## Distinct categories and intraclass correlation in fin-height scatterometry

**Problem.** One fixed site on each of 8 wafers from a production lot is measured twice by scatterometry. The given fin heights, in nm, are:

| Wafer | First reading $x_{i1}$ | Second reading $x_{i2}$ |
|---|---|---|
| 1 | 49.2 | 49.5 |
| 2 | 50.1 | 49.7 |
| 3 | 50.8 | 50.7 |
| 4 | 49.6 | 50.0 |
| 5 | 51.0 | 50.7 |
| 6 | 50.3 | 50.5 |
| 7 | 49.9 | 49.4 |
| 8 | 50.6 | 50.7 |

The model is $x_{ij}=\mu+p_i+e_{ij}$. The wafer deviations $p_i$ and gauge errors $e_{ij}$ are mutually independent, with zero means and variances $\sigma_p^2$ and $\sigma_g^2>0$.

Estimate the intraclass correlation $\rho$ and the number of distinct categories, ndc. Then find the smallest number $k$ of readings to average per wafer so that the estimated ndc is at least 5.

**Result.**

$$\rho=\frac{\sigma_p^2}{\sigma_p^2+\sigma_g^2},\qquad \mathrm{ndc}=\sqrt2\,\frac{\sigma_p}{\sigma_g}=\sqrt{\frac{2\rho}{1-\rho}},\qquad \mathrm{ndc}\ge5\iff\rho\ge\frac{25}{27}.$$

The data give $\hat\rho=$ 0.853 and ndc = 3.41, below 5. The required number of readings is $k=$ 3.

**Derivation.** Two readings of the same wafer have the covariance matrix

$$C=\begin{pmatrix}\sigma_p^2+\sigma_g^2&\sigma_p^2\\ \sigma_p^2&\sigma_p^2+\sigma_g^2\end{pmatrix}.$$

Their correlation is therefore $\rho$ as stated. Along $(1,1)/\sqrt2$ the variance is $\lambda_+=2\sigma_p^2+\sigma_g^2$; along $(1,-1)/\sqrt2$ it is $\lambda_-=\sigma_g^2$. By convention, ndc is the square root of the excess variance along the first direction relative to the variance along the second:

$$\mathrm{ndc}=\sqrt{\frac{\lambda_+-\lambda_-}{\lambda_-}}=\sqrt2\,\frac{\sigma_p}{\sigma_g}.$$

It is kept unrounded here. Since $\sigma_p^2/\sigma_g^2=\rho/(1-\rho)$, the form in $\rho$ follows. For $0\le\rho<1$, the condition $\mathrm{ndc}\ge5$ becomes $2\rho\ge25(1-\rho)$, hence $\rho\ge25/27=$ 0.9259.

**Variance components.** Let $d_i=x_{i1}-x_{i2}$ and $m_i=(x_{i1}+x_{i2})/2$. The model gives

$$\mathrm E(d_i^2)=2\sigma_g^2,\qquad \operatorname{Var}(m_i)=\sigma_p^2+\tfrac12\sigma_g^2.$$

With $n=$ 8 wafers, the gauge variance is estimated by

$$\hat\sigma_g^2=\frac{1}{2n}\sum_i d_i^2,$$

which is 0.0506 nm². The sample variance of the wafer means,

$$s_m^2=\frac{1}{n-1}\sum_i(m_i-\bar m)^2,$$

is 0.319 nm². Subtracting the gauge contribution gives $\hat\sigma_p^2=s_m^2-\hat\sigma_g^2/2=$ 0.294 nm².

The standard deviations are $\hat\sigma_p=$ 0.542 nm and $\hat\sigma_g=$ 0.225 nm. Substitution gives the dimensionless values

$$\hat\rho=\frac{\hat\sigma_p^2}{\hat\sigma_p^2+\hat\sigma_g^2},\qquad \mathrm{ndc}=\sqrt2\,\frac{\hat\sigma_p}{\hat\sigma_g},$$

namely 0.853 and 3.41.

**Averaging.** The mean of $k$ readings with independent errors has gauge variance $\sigma_g^2/k$ and unchanged wafer variance. Thus

$$\mathrm{ndc}_k=\sqrt{2k}\,\frac{\sigma_p}{\sigma_g}\ge5\iff k\ge\frac{25\,\sigma_g^2}{2\,\sigma_p^2}.$$

With the estimates inserted, the bound is 2.15, so the smallest whole number is $k=$ 3. It gives $\mathrm{ndc}_k=$ 5.90; one reading fewer gives 4.82, which is below 5.

$\rho$, the intraclass correlation of single readings, is varied in the figure, which shows $\mathrm{ndc}_k=\sqrt{2k\rho/(1-\rho)}$ for $k=1$, 2 and 3 averaged readings. At the estimate $\hat\rho=$ 0.853, only the curve for $k=3$ lies above the required value of 5. The curve for single readings reaches that value only at $\rho=25/27$.

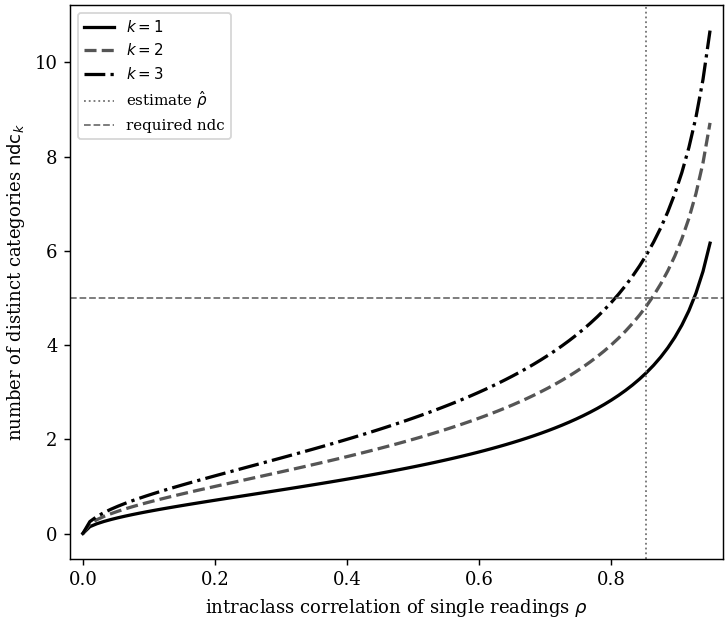

